**Knudsen resistance of a tapered hole**

The steady current of a gas through a long hole with a straight taper is

J = (2πv/3) (n₁ − n₂) · 2r₁²r₂² / [L(r₁ + r₂)],

when the molecules collide with the wall but not with each other. Here r₁ and r₂ are the end radii, L is the length, n₁ and n₂ are the number densities at the ends, and v is the mean molecular speed. J counts molecules per unit time and is positive from end 1 to end 2.

**1. Premises and conventions**

The hole has a circular cross-section. Its axis is z, with end 1 at z = 0 and end 2 at z = L. The radius is r(z) = r₁ + (r₂ − r₁)z/L.

(a) Molecules fly in straight lines between wall hits, without meeting one another. Each species in the hole therefore moves independently, and J refers to one species.

(b) The side wall is at one temperature T. A molecule that hits it leaves with Maxwellian speeds for T and with the cosine distribution of directions, whatever its direction of arrival.

(c) The state is steady, and the side wall neither consumes nor produces the species. Uptake may take place at the bottom of the hole.

(d) The hole is long and the taper slow: the result is the leading term as r₁/L and r₂/L go to zero at fixed r₁/r₂. In this limit the density varies smoothly along the hole, as a function of z/L with bounded slope.

Let ν(z) be the number of molecules leaving the side wall per unit area and time. A Maxwellian gas of density n strikes a wall at the rate nv/4 per unit area, with v = √(8kT/(πm)) and m the molecular mass. The local density is therefore defined by

ν(z) = n(z)v/4.

The end densities n₁ and n₂ are the values of n(z) at z = 0 and z = L.

**2. What a wall patch sends through a cross-section**

Take a wall patch of area dA_w and a small area dA in the cross-section at z, a distance s apart. The line joining them makes the angle α with the wall normal and the angle θ with the z axis.

By the cosine law, the patch emits (ν/π) cos α dA_w molecules per unit time and solid angle along this line. Seen from the patch, dA fills the solid angle |cos θ| dA/s². The number arriving per unit time is

(ν/π) cos α dA_w · |cos θ| dA/s².

Seen from dA, the patch fills the solid angle dΩ = cos α dA_w/s². The number is therefore

(ν/π) |cos θ| dA dΩ.

The distance and the tilt of the wall have dropped out. What remains is the value of ν at the point where the ray began.

Let θ now be the angle between the direction of flight and +z. Molecules moving towards +z count as positive and those moving towards −z as negative, which the sign of cos θ provides. A ray that crosses the section at z started at z − s cos θ, so the wall contributes

J = (1/π) ∫dA ∫dΩ cos θ ν(z − s cos θ).

**3. The long-hole limit**

The integral of cos θ over all directions is zero. Subtracting the constant ν(z) from the emission of every ray therefore leaves J unchanged. Uniform emission drives no current, even where the wall is tapered.

Let a be the larger end radius. Two checks justify keeping the first-order term of ν alone.

- Rays from the side wall. Both ends of a ray lie within a of the axis, so s sin θ ≤ 2a. If M bounds |dν/dz|, the difference |ν(z − s cos θ) − ν(z)| is at most M s|cos θ|. Multiplied by |cos θ| and by the sin θ in dΩ = sin θ dθ dφ, it is at most 2aM cos²θ. This bound is integrable, so the limit may be taken inside the integral.

- Rays from an end. At an axial distance d, an end fills a solid angle of at most πa²/d². If N/π bounds the intensity of all rays, the contribution to J is at most πa⁴N/d². The term to be kept scales as a³N/L. The ratio of the two scales as aL/d², which goes to zero at fixed d/L.

For a fixed direction not parallel to the axis, the starting point lies at a distance of order a. Over that distance the relative change of the radius goes to zero. The wall can then be treated as a cylinder of the local radius r, and s = ρ/sin θ, where ρ is the distance back to the circle measured in the plane of the cross-section. Hence

ν(z − s cos θ) − ν(z) → −(dν/dz) ρ cos θ/sin θ.

The sin θ in dΩ cancels the one in the denominator:

J = −(1/π)(dν/dz) ∫₀^π cos²θ dθ · ∫dA ∫₀^2π ρ dφ.

**4. The two geometric integrals**

The first integral is ∫₀^π cos²θ dθ = π/2.

For the second, fix the in-plane direction φ and cut the disc into parallel chords along it. A chord at distance y from the centre has length c = 2√(r² − y²). Along it, ρ runs from 0 to c, and ∫₀^c ρ dρ = c²/2. Adding the chords gives

∫dA ρ = ∫₋ᵣ^r 2(r² − y²) dy = 8r³/3.

The disc looks the same from every φ, so the integral over φ multiplies this by 2π and gives 16πr³/3. Therefore

J = −(1/π)(π/2)(16πr³/3) dν/dz = −(8πr³/3) dν/dz.

With ν = nv/4 this becomes the local law

J = −(2πv/3) r³ dn/dz.

Divided by the area πr², it is a diffusion law with the Knudsen diffusivity D = 2rv/3. One power of r in r³ comes from the diffusivity and two come from the area.

**5. Adding the resistance along the taper**

By premise (c), the same J passes every cross-section. Dividing the local law by r³ and integrating from end 1 to end 2 gives

J ∫₀^L dz/r³ = (2πv/3)(n₁ − n₂).

For r₁ ≠ r₂, use r as the variable, with dz = L dr/(r₂ − r₁):

∫₀^L dz/r³ = [L/(r₂ − r₁)] · ½(1/r₁² − 1/r₂²)
= [L/(r₂ − r₁)] · (r₂² − r₁²)/(2r₁²r₂²)
= L(r₁ + r₂)/(2r₁²r₂²).

For r₁ = r₂ = r the integral is L/r³, which the last line also gives. Substitution yields

**J = (2πv/3)(n₁ − n₂) · 2r₁²r₂² / [L(r₁ + r₂)].**

The Knudsen resistance, defined as (n₁ − n₂)/J, is

**R_K = 3L(r₁ + r₂)/(4πv r₁²r₂²).**

**6. Where the resistance sits**

Each slice dz contributes 3dz/(2πvr³) to the resistance. Let end 2 be the narrow one. A slice there resists (r₁/r₂)³ times as much as an equally thick slice at the wide end.

To find the share of the narrow half of the length, apply the result of section 5 to each half, with the middle radius (r₁ + r₂)/2. The narrow half holds the fraction

S = r₁²(r₁ + 3r₂)/(r₁ + r₂)³,

and the wide half holds r₂²(r₂ + 3r₁)/(r₁ + r₂)³. The two add up to 1. Their difference is

(r₁ − r₂)(r₁² + 4r₁r₂ + r₂²)/(r₁ + r₂)³,

which is positive for r₁ > r₂. The narrow half therefore holds more than half of the resistance, and S tends to 1 as r₂/r₁ goes to zero.

The wide end still matters. At fixed L and fixed end densities, a small relative change of r₂ changes J by (2r₁ + r₂)/(r₁ + r₂) times that relative change. For r₁ the factor is (r₁ + 2r₂)/(r₁ + r₂). The factor for the narrow end is the larger one, and the two add up to 3.

**7. Turning the hole round**

Exchanging r₁ and r₂ leaves the formula unchanged. With the densities at mouth and bottom held fixed, a hole that narrows downwards carries the same current as one that widens downwards.

Two other quantities do change:

- The density profile. The density falls most steeply where the hole is narrow, because dn/dz is proportional to 1/r³. The steepest fall is at the bottom in one orientation and at the mouth in the other.
- The uptake per unit area of the bottom. The same current is spread over πr₂² in one case and over πr₁² in the other.

**8. Illustration: Cl₂ in a silicon via**

A via in silicon narrows from a diameter of 200 nm at the mouth to 100 nm at the bottom over a length of 5000 nm. The radii are r₁ = 100 nm and r₂ = 50 nm, so r₁/L = 0.0200. The leading term in r/L is used.

The gas is Cl₂ with a molecular mass of 70.9 amu at 300 K. Its pressure at the mouth is 1 Pa. The reaction at the bottom is assumed to hold the density there at 0.5 times the mouth value. The side wall is taken to be inert and diffusely reflecting, as in the premises, so the results are those of this model.

Mean speed: v = √(8kT/(πm)) = 299 m/s.

Mouth density: n₁ = p/(kT) = 2.41 × 10²⁰ m⁻³.

Density difference: n₁ − n₂ = 1.21 × 10²⁰ m⁻³.

Premise (a) can be checked with an assumed collision diameter δ = 0.5 nm. The mean free path 1/(√2 πδ²n₁) is 3.73 mm, which is more than a hundred times the length of the via.

Geometric factor: 2r₁²r₂²/[L(r₁ + r₂)] = 66.7 nm².

Current: J = (2πv/3)(n₁ − n₂) × this factor = **5.04 × 10⁶ molecules per second**.

The narrow half of the via holds the fraction S = 0.741 of the resistance. At mid-depth the density is still 0.870 of its mouth value, and the larger part of the fall takes place below. A straight hole of the same length would carry the same current if its diameter were 139 nm, which is less than the mean of the two end diameters.

The via that narrows downwards is compared here with the same via turned round and with the straight hole of equal current, by their density profiles n(z)/n₁. The length is 5000 nm, the end diameters of the tapered holes are 200 nm and 100 nm, and the bottom density is held at 0.5 times the mouth value in all three. The density falls most steeply at the bottom of the narrowing via and at the mouth of the widening one, so that at mid-depth it is 0.870 of the mouth value in the first and 0.630 in the second, while in the straight hole it falls linearly.

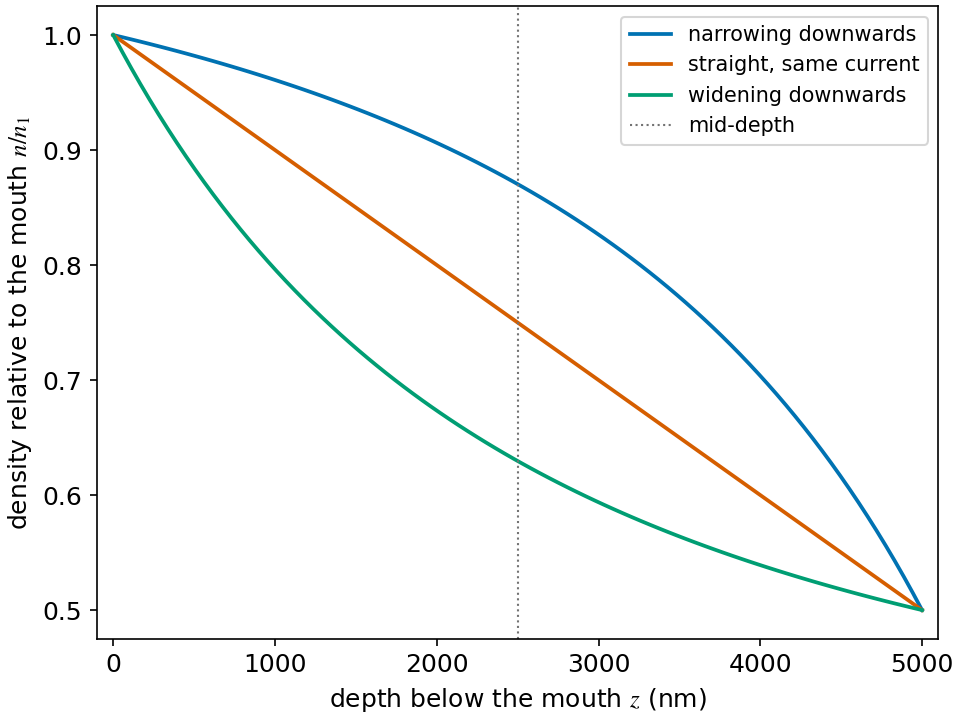

